# Why reversing the current need not reverse the twist

Two identical magnets, magnetised at right angles, are separated by a uniform insulating barrier 1 nm thick. Electrons tunnel through, carrying spin, and twist the right-hand magnet. We follow the *field-like torque* $T_n$, the part directed perpendicular to both magnetisations. In our idealised model, electrons keep their energy while tunnelling, and the magnets are thick enough to absorb all the sideways spin. In a very thin magnet, the symmetry found below can fail.

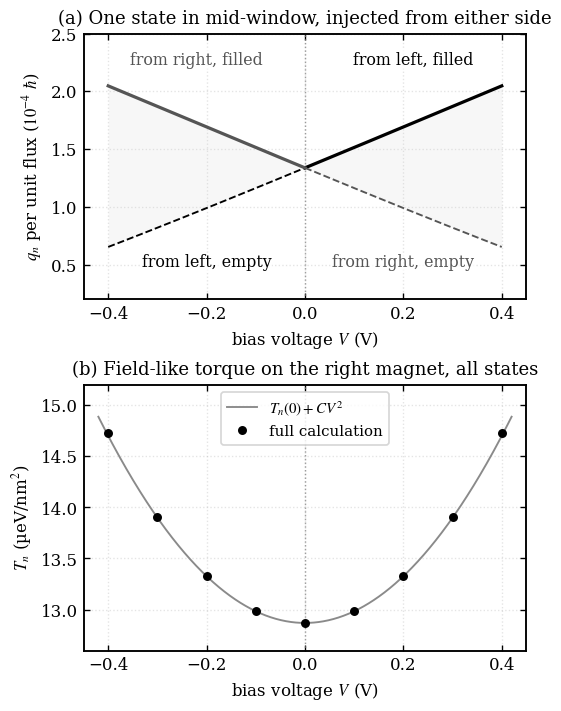

**One line.** A voltage $V$ opens a window of energies, as wide as the voltage, in which only one side supplies electrons. Panel (a) takes a state in mid-window and shows $q_n$, the spin along our direction that it carries through the barrier. Follow black from dashed to solid: electrons from the left carry steadily more as $V$ rises.

**Its mirror image.** Grey shows electrons from the right. The junction is mirror-symmetric, so reversing the voltage swaps the magnets' roles. The flow reverses, but so does the spin component it carries, and two reversals cancel. The solid lines therefore match at $+V$ and $-V$.

**The gap.** Those solid lines meet in a sharp corner, yet panel (b) has a smooth, flat bottom. To see why, compare with zero voltage. The lower half of the same energy range was then filled from both sides, the upper half from neither. On average, that supplied the middle of the shaded band. Now every energy supplies the solid line instead, so the gain is half the band's height. Measure that height at 0.2 V and at 0.4 V.

**The sum.** Doubling the voltage doubles the gain per energy and the number of energies in the window:

$$\text{window's extra torque}\propto |V|\times|V|=V^2.$$

Below the window, both sides stay filled. One line's gain nearly cancels the other's loss, leaving a smaller $V^2$ contribution.

In panel (b), the torque rises by about $14.7-12.9=1.8$ µeV/nm² from 0 to 0.4 V. At 0.2 V the rise should be a quarter of that, about 0.45. Check the dot there, then its partner at −0.2 V.